Dear Clara,

For your NOR cell, the floating-gate height h and width W that give a chosen control-gate coupling a are related by

h/W = ½ [ a t_i / ((1 − a) t_t) − 1 ].   (1)

Here t_i and t_t are the oxide-equivalent thicknesses of the interpoly and tunnel dielectrics. With your tunnel oxide of 10 nm, your target a = 0.6 and an assumed t_i of 15 nm, the model asks for h/W = 0.625. Below I derive (1) twice, first from charge and then from energy.

THE MODEL AND ITS CONVENTIONS

The floating gate is a conducting block of width W across the channel, length L along it, and height h. Its bottom face, of area WL, looks at the channel through the tunnel dielectric. The control gate covers the top face, of area WL, and the two sidewalls, of area hL each, so it faces a total area (W + 2h)L. The interpoly dielectric is the same on all three faces. The dielectric region therefore consists of four flat slabs: one below, one above and one on each side. No flux leaves through the edges of a slab, and corners and all other electrodes are left out.

All voltages are changes from a reference state. The control gate moves by V_G, the channel surface stays at 0 as an equipotential, and the floating gate follows by V_F. No charge enters or leaves the floating gate, and charge trapped in the dielectrics stays fixed. Stored charge and work-function differences then drop out of the changes, because the dielectrics are linear. The coupling is a = V_F/V_G, with 0 < a < 1.

If ε(x) is the permittivity across a slab and ε_ox that of the oxide, the oxide-equivalent thickness t is defined by

t/ε_ox = ∫ dx/ε(x),   (2)

with the integral taken from one face to the other. For a single oxide layer, t is the physical thickness.

FIRST DERIVATION: CHARGE BALANCE

Take V_G > 0. In each slab the displacement D is perpendicular to the faces. With no change of charge inside the dielectric, D does not vary across the slab, even where one layer meets another. The voltage drop is the integral of the field D/ε, so by (2)

drop = D ∫ dx/ε = D t/ε_ox.

The drop across the interpoly dielectric is V_G − V_F, and that across the tunnel dielectric is V_F. Hence

D_i = ε_ox (V_G − V_F)/t_i,   D_t = ε_ox V_F/t_t.

Flux enters the floating gate through the top and sidewalls and leaves through the bottom. The charge on the gate has not changed, so Gauss's law makes the two fluxes equal:

(W + 2h) L D_i = W L D_t.   (3)

Insert the displacements, cancel ε_ox L, and divide by V_G:

(W + 2h)(1 − a)/t_i = W a/t_t.

Division by W(1 − a)/t_i gives

1 + 2h/W = a t_i / ((1 − a) t_t).

Subtracting 1 and halving gives (1).

SECOND DERIVATION: MINIMUM ENERGY

This time I never write the flux balance between the slabs. Instead, I let the floating-gate potential find its own value by minimising

U[φ] = ½ ∫ ε |∇φ|² dV,

the energy form of the potential change φ, integrated over the four slabs. The trial potentials equal V_G on the control gate, 0 on the channel, and one common but free value v on all faces of the floating gate.

First, why the minimum is the physical state. Let φ₀ be the actual potential and φ₀ + η any trial potential. Then η vanishes on the control gate and channel, and has a constant value η_F on the floating gate. Expanding the square,

U[φ₀ + η] = U[φ₀] + ∫ ε ∇φ₀·∇η dV + ½ ∫ ε |∇η|² dV.

Since ∇·(ε∇φ₀) = 0 and no flux crosses the slab edges, integration by parts turns the middle term into η_F times the change of charge on the floating gate. That change is zero. The last term is positive unless η is constant in every slab. Each slab touches an electrode where η = 0, so such an η vanishes. The actual potential is therefore the unique minimum.

Next, minimise inside one slab of area S, with a fixed drop Δ between its faces. Along any line straight across it, the Cauchy–Schwarz inequality gives

Δ² = (∫ φ′ dx)² ≤ (∫ ε φ′² dx)(∫ dx/ε) = (∫ ε φ′² dx) t/ε_ox.

Because |∇φ|² is at least φ′², the slab energy cannot be less than S ε_ox Δ²/(2t). This value is reached when εφ′ is constant and φ does not vary sideways. Adding the slabs leaves a function of v alone:

U(v) = ½ ε_ox L [ A (V_G − v)² + B v² ],   A = (W + 2h)/t_i,   B = W/t_t.

Complete the square in the bracket:

A (V_G − v)² + B v² = (A + B) [ v − A V_G/(A + B) ]² + A B V_G²/(A + B).

The last term does not contain v, so the minimum lies at v = A V_G/(A + B). Thus

a = A/(A + B),   or   A/B = a/(1 − a).

But A/B = (1 + 2h/W) t_t/t_i. Solving for h/W gives (1) again.

The energy route also tells you where the energy of the change sits. The tunnel dielectric's share at the minimum is B a² V_G² divided by A B V_G²/(A + B), which is a²(A + B)/A = a. The coupling is thus also the fraction of this energy held in the tunnel dielectric.

NUMBERS FOR YOUR CELL

With the values above,

h/W = ½ [ (0.6 × 15) / (0.4 × 10) − 1 ] = 0.625.

For an assumed width of 100 nm, the floating gate must be 62.5 nm high.

You can check this with a control-gate step of 10 V. The floating gate rises by 6 V, leaving 4 V across the interpoly dielectric. The values of D/ε_ox are 0.600 V/nm in the tunnel oxide and 0.267 V/nm in the interpoly dielectric. Their ratio is 2.25, which equals the area ratio 1 + 2h/W, as (3) demands.

Without sidewalls, h = 0 in the model and the coupling is t_t/(t_t + t_i) = 0.400, below your target. The sidewalls supply the difference. Raising the target has a growing price, because differentiating (1) gives

d(h/W)/da = t_i / (2 t_t (1 − a)²),

which increases with a. A target of 0.65, for example, needs h/W = 0.893.

The required h/W climbs ever more steeply with the target a, starting from zero at a = 0.400, where the top face alone is enough. The curve is equation (1) with t_t = 10 nm and t_i = 15 nm held fixed, and the points mark the targets 0.6 and 0.65.

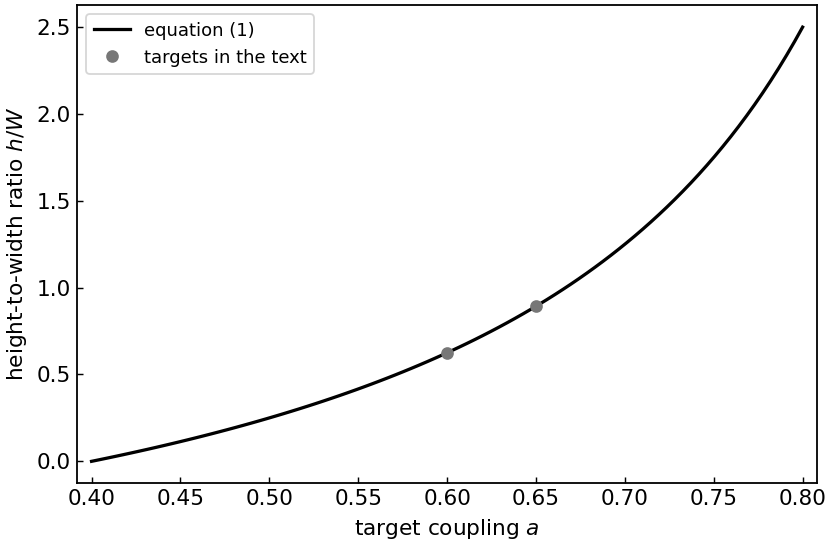

Equation (1) describes a real block when its bracket is not negative, that is, when t_i ≥ t_t (1 − a)/a. For your target this limit is 6.67 nm. With a thinner interpoly dielectric, the top face alone already gives more than the target, and sidewalls raise the coupling further.

WHAT EACH ROUTE ASSUMES

Both routes use the same cell: equal top and bottom areas, sidewalls covered over their full height, one interpoly thickness t_i, an equipotential channel, fixed charge, and no flux at edges, at corners or to other electrodes. Both need linear dielectrics to reach (1).

The charge route takes the field in each slab to be perpendicular to the faces, then applies Gauss's law to the floating gate. The balance of total fluxes does not itself require a linear dielectric. Linearity enters when voltage changes are separated from the reference state and each drop is written as D t/ε_ox.

The energy route needs linearity from its first line, because U is quadratic in the field. It also needs a positive permittivity, so that the stationary point is a minimum. In return, it does not presuppose the field pattern: the perpendicular field comes out of the minimisation. Fixed charge enters here through the vanishing middle term, where the first route used it in the flux balance.

Yours,
Martin